# Trapped charge and its centroid from tunnelling shifts of both polarities

Electrons trapped in an oxide during cycling raise the voltage needed to drive a fixed tunnelling current through it. The rise depends on which electrode injects, and the two rises together give the trapped charge and its mean position. This page solves a model with one charge sheet and one injecting level per electrode, then compares it with the statement for an arbitrary charge profile.

## Model and conventions

The oxide is a planar slab of thickness $t$ and uniform permittivity $\varepsilon$. The coordinate $z$ runs from the silicon at $z=0$ to the polysilicon gate at $z=t$, and $q>0$ is the elementary charge. The premises are:

1. The fresh oxide is uncharged. The cycled oxide holds a laterally uniform sheet of $N$ electrons per unit area at $z=x$, with charge density $-qN$.
2. The sheet stays unchanged while both polarities are measured, and the electrons in transit add no space charge.
3. Each electrode injects from one level, which lies an energy $\Phi$ below the oxide conduction-band edge at that interface. The barrier is $\Phi_s$ at the silicon and $\Phi_g$ at the gate.
4. The current density is $J=J_a e^{-S}$, where $J_a$ is a fixed supply and $S$ is the WKB exponent for a parabolic oxide band of mass $m$, without image force.
5. Cycling changes the current through the electrostatic potential of the sheet alone. It leaves $\Phi_s$, $\Phi_g$, $J_a$ and $m$ as they were.

The potential is $\varphi(z)$, with $\varphi(0)=0$ and $\varphi(t)=V$. Thus $V$ is the voltage across the oxide, excluding any drop inside the electrodes. We work with the slope $F=d\varphi/dz$, so that an electron feels the force $qF$ towards the gate.

For $V>0$ the silicon is the cathode (**silicon injection**, subscript $s$). For $V<0$ the gate is the cathode (**gate injection**, subscript $g$). The symbols $V_s$ and $V_g$ denote the *magnitudes* of $V$ at the chosen current. The shifts $\Delta V_s$ and $\Delta V_g$ are the cycled magnitudes minus the fresh ones.

## Electrostatics: one node and two capacitors

The sheet divides the oxide into two charge-free layers, with capacitances per unit area

$$C_1=\frac{\varepsilon}{x},\qquad C_2=\frac{\varepsilon}{t-x}.$$

The single unknown is the sheet potential $u$. Gauss's law at the sheet reads

$$C_1u+C_2(u-V)=-qN,$$

and its solution is

$$u=\frac{x}{t}V-\frac{qN}{\varepsilon}\,\frac{x(t-x)}{t}.$$

Define the field step $\delta=qN/\varepsilon$. The slopes on the silicon side and on the gate side are

$$F_1=\frac{u}{x}=\frac{V}{t}-\delta\,\frac{t-x}{t},\qquad F_2=\frac{V-u}{t-x}=\frac{V}{t}+\delta\,\frac{x}{t}. \tag{1}$$

They differ by $\delta$ at every voltage. The magnitude of the cathode field is $F_1$ for silicon injection and $-F_2$ for gate injection. At fixed voltage the trapped electrons therefore weaken the cathode field in both polarities: by the fraction $(t-x)/t$ of $\delta$ at the silicon, and by the fraction $x/t$ at the gate.

## Tunnelling: fixed current means fixed cathode field

Let $y$ be the distance from the cathode and $E$ the magnitude of the cathode field. Between the cathode and the sheet, the oxide band edge lies above the injecting level by

$$U(y)=\Phi-qEy.$$

It reaches the level at the tunnelling distance $\ell=\Phi/(qE)$. If the sheet lies at or beyond this point, the whole barrier is a triangle and

$$S=\frac{2}{\hbar}\int_0^{\ell}\sqrt{2mU(y)}\,dy=\frac{B}{E},\qquad B=\frac{4\sqrt{2m\Phi^3}}{3\hbar q}. \tag{2}$$

This is the Fowler–Nordheim exponent. Beyond the sheet the field is $E+\delta$, so the band edge keeps falling and no second barrier forms.

Fixing $J$ fixes the exponent at $S_0=\ln(J_a/J)$. The cathode fields are then

$$E_s=\frac{B_s}{S_0},\qquad E_g=\frac{B_g}{S_0},$$

where $B_s$ and $B_g$ are the values of $B$ for the two barriers. Neither field depends on $N$ or $x$. Each is the unique solution, because raising $E$ lowers the barrier at every $y>0$ and so lowers $S$.

Both barriers are triangular when

$$\ell_s\le x\le t-\ell_g,\qquad \ell_s=\frac{\Phi_s}{qE_s},\quad \ell_g=\frac{\Phi_g}{qE_g}. \tag{3}$$

Premises 1 to 5 and condition (3) are the range of validity of the next section.

## The two shifts and their inversion

Set $F_1=E_s$ with $V=V_s$ in (1), and then $F_2=-E_g$ with $V=-V_g$:

$$V_s=E_st+\delta\,(t-x),\qquad V_g=E_gt+\delta\,x.$$

The first term of each is the voltage of the fresh oxide. Subtracting it gives

$$\Delta V_s=\frac{qN}{\varepsilon}(t-x),\qquad \Delta V_g=\frac{qN}{\varepsilon}\,x. \tag{4}$$

In each polarity the field between cathode and sheet keeps its fresh value, while the field between sheet and anode grows by $\delta$. Each shift is $\delta$ times the distance from the sheet to the anode. These two distances add up to $t$, so the sum of the shifts is independent of position:

$$\boxed{\,N=\frac{\varepsilon\,(\Delta V_s+\Delta V_g)}{qt},\qquad \frac{x}{t}=\frac{\Delta V_g}{\Delta V_s+\Delta V_g}\,} \tag{5}$$

The barrier heights, the mass and the supply have dropped out, so the two interfaces need not be alike. For trapped electrons, $\Delta V_g>\Delta V_s$ means that the sheet lies in the half of the oxide nearer the gate.

Setting $F_1=0$ in (1) gives the flat-band shift, $qN(t-x)/\varepsilon$, which equals $\Delta V_s$. A flat-band measurement thus repeats the information of silicon injection. The independent second equation comes from gate injection.

## Numbers for a sheet near the gate

Take $t$ = 20 nm and a measuring current density $J$ = 10⁻³ A/cm². The following parameters are assumed, and all numerical results belong to this model oxide:

- relative permittivity $\varepsilon/\varepsilon_0$ = 3.9, and tunnelling mass $m$ = 0.5 $m_e$, with $m_e$ the free-electron mass;
- barriers $\Phi_s$ = 3.1 eV and $\Phi_g$ = 3.0 eV, and supply $J_a$ = 10⁸ A/cm²;
- a sheet with $N$ = 2 × 10¹² cm⁻² at $x$ = 16 nm.

Then $S_0$ = 25.3 and $\delta$ = 0.0928 V/nm.

| Quantity | Silicon injection | Gate injection |
|---|---|---|
| $B$ (V/nm) | 26.4 | 25.1 |
| Cathode field (V/nm) | 1.041 | 0.991 |
| Anode field, cycled (V/nm) | 1.134 | 1.084 |
| Tunnelling distance (nm) | 2.98 | 3.03 |
| Cathode-to-sheet distance (nm) | 16.0 | 4.0 |
| Oxide voltage, fresh (V) | 20.817 | 19.818 |
| Oxide voltage, cycled (V) | 21.189 | 21.303 |
| Shift (V) | 0.371 | 1.485 |

In both columns the sheet lies beyond the tunnelling distance, so (3) holds. The shifts add up to 1.856 V, and (5) returns $N$ = 2.00 × 10¹² cm⁻² and $x/t$ = 0.800, the values put in. Attributing $\Delta V_s$ alone to a sheet at the silicon interface would give $\varepsilon\Delta V_s/(qt)$ = 4.00 × 10¹¹ cm⁻², which is the fraction $(t-x)/t$ of the true density.

## Comparison with the general statement

Replace the sheet by a volume density $n(z)$ of trapped electrons, counting positive charge as negative $n$. Poisson's equation is $dF/dz=qn/\varepsilon$. Integrating $V=\int_0^tF\,dz$ by parts, once with each interface as reference, gives

$$V=F(0)\,t+\frac{q}{\varepsilon}\int_0^t(t-z)\,n\,dz=F(t)\,t-\frac{q}{\varepsilon}\int_0^t z\,n\,dz.$$

Suppose that $n$ vanishes within $\ell_s$ of the silicon and within $\ell_g$ of the gate, and that the field keeps one direction across the oxide. Fixed current then again fixes $F(0)=E_s$ or $F(t)=-E_g$. For a nonzero net charge define

$$N=\int_0^t n\,dz,\qquad \bar x=\frac{1}{N}\int_0^t z\,n\,dz.$$

The shifts become

$$\Delta V_s=\frac{qN}{\varepsilon}(t-\bar x),\qquad \Delta V_g=\frac{qN}{\varepsilon}\,\bar x. \tag{6}$$

These are equations (4) with the centroid $\bar x$ in place of $x$. The one-sheet model reproduces the general result because the shifts depend on two moments of the profile, and one sheet has two parameters with which to match them. Three consequences follow.

**The width of the profile is not determined.** Place $N/5$ at an assumed 14 nm and $4N/5$ at an assumed 16.5 nm, with $N$ as in the example. The centroid is 16 nm, and the shifts are again 0.371 V and 1.485 V.

**The extracted charge is the net charge.** Add to the original sheet a positive sheet of density $N/2$ at an assumed 6 nm. Then $\Delta V_s$ = -0.278 V and $\Delta V_g$ = 1.206 V. Equation (5) gives half the original density and a centroid of 26 nm, outside the oxide. A profile of one sign has its centroid inside the oxide, so shifts of opposite sign imply trapped charge of both signs.

**The form of the current law drops out.** The derivation needs the current to be a strictly increasing function of the cathode field, unchanged by cycling. The Fowler–Nordheim law for a free-electron cathode at zero temperature,

$$J=AE^2e^{-B/E},\qquad A=\frac{q^3m_e}{16\pi^2\hbar\,m\,\Phi},$$

is such a function. With it the fresh voltages of the example become 20.761 V and 19.812 V, while the shifts remain 0.371 V and 1.485 V.

## A sheet inside the gate's tunnelling barrier

Return to the one-level model and move the electron sheet to a distance $d=t-x<\ell_g$ from the gate, keeping $x\ge\ell_s$. Silicon injection still obeys (4). For gate injection the barrier now has two straight segments, with field $E$ up to the sheet and $E+\delta$ beyond it. Integrating over each segment gives

$$S=B_g\left[\frac{1-r^{3/2}}{E}+\frac{r^{3/2}}{E+\delta}\right],\qquad r=1-\frac{qEd}{\Phi_g}, \tag{7}$$

where $r\Phi_g$ is the barrier height at the sheet.

At $E=E_g$ this barrier lies below the fresh triangle beyond the sheet, so $S<S_0$. At $E=E_g-\delta$ it lies above the fresh triangle, so $S>S_0$. For $\delta<E_g$ the solution of $S=S_0$ therefore lies between these two fields. Equation (1) then gives

$$\Delta V_g=\delta\,x-(E_g-E)\,t.$$

Inserting this shift in (5) yields an apparent density and an apparent distance from the gate:

$$\frac{N_{\rm app}}{N}=1-\frac{E_g-E}{\delta},\qquad d_{\rm app}=d\,\frac{N}{N_{\rm app}}.$$

The inversion thus returns too little charge and places it too far from the gate. Expanding (7) to first order in $\delta/E_g$ gives $E_g-E=\delta\,(1-d/\ell_g)^{3/2}$. In the limit of small $\delta/E_g$,

$$\frac{N_{\rm app}}{N}=1-\left(1-\frac{d}{\ell_g}\right)^{3/2}. \tag{8}$$

The table compares (8) with the numerical solution of (7) for three assumed distances and otherwise unchanged parameters.

| $d$ (nm) | $\Delta V_s$ (V) | $\Delta V_g$ (V) | $N_{\rm app}/N$ from (7) | $N_{\rm app}/N$ from (8) | $d_{\rm app}$ (nm) from (7) |
|---|---|---|---|---|---|
| 2 | 0.186 | 1.311 | 0.806 | 0.802 | 2.48 |
| 1 | 0.093 | 0.750 | 0.454 | 0.452 | 2.20 |
| 0.5 | 0.046 | 0.395 | 0.238 | 0.237 | 2.10 |

At $d=\ell_g$, equation (8) gives $N_{\rm app}=N$ and joins the result (5). As $d\to0$ both shifts vanish, and (8) gives $d_{\rm app}\to2\ell_g/3$. In every row $d_{\rm app}<\ell_g$, so the extracted position itself violates condition (3).

The sheet position $x$ is varied in the plot of the two shifts and their sum, with $N$ = 2 × 10¹² cm⁻², $t$ = 20 nm and the other parameters held fixed. Up to $x=t-\ell_g$ = 17.0 nm the shifts follow the straight lines (4), and their sum stays at $qNt/\varepsilon$ = 1.856 V. Closer to the gate, where (7) applies, $\Delta V_g$ turns over and the sum falls towards zero, so the inversion (5) returns too little charge.

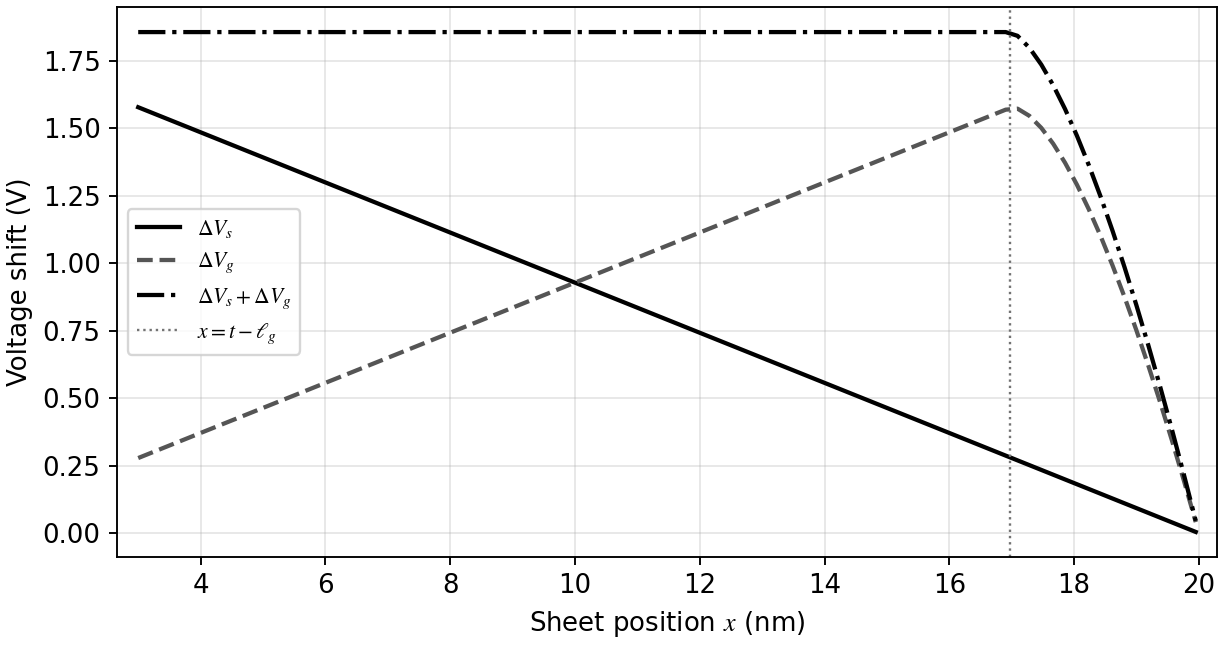

## From terminal voltage to oxide voltage

Equation (5) takes shifts of the oxide voltage, whereas the terminal voltage also contains the band bending in the polysilicon. Treat the silicon as an ideal conductor and the gate as uniformly n-type with donor density $N_D$ and permittivity $\varepsilon_p$. Let the sheet satisfy (3).

Under gate injection the field at the gate is unchanged by cycling. Its band bending is then unchanged too and cancels from the shift.

Under silicon injection the gate is the anode, with oxide field $E_a$. In the depletion approximation, without inversion, the depleted layer has width $w=\varepsilon E_a/(qN_D)$ and takes up the voltage

$$\psi=\frac{qN_Dw^2}{2\varepsilon_p}=\frac{\varepsilon^2E_a^2}{2q\varepsilon_pN_D}.$$

Cycling raises $E_a$ from $E_s$ to $E_s+\delta$, so the terminal shift exceeds $\Delta V_s$ by

$$\Delta\psi=\frac{\varepsilon N\,(2E_s+\delta)}{2\varepsilon_pN_D}.$$

This term is independent of $x$, while $\Delta V_s$ is proportional to $t-x$. Its share of the terminal shift therefore grows as the sheet approaches the gate.

For an assumed $N_D$ = 10²⁰ cm⁻³ and an assumed $\varepsilon_p/\varepsilon_0$ = 12, the original example gives $\Delta\psi$ = 0.0707 V, or 19 % of $\Delta V_s$. Using the terminal shifts in (5) would give $N$ = 2.08 × 10¹² cm⁻² at 4.59 nm from the gate. Subtracting $\Delta\psi$ from the silicon-injection shift restores 2.00 × 10¹² cm⁻² at 4 nm.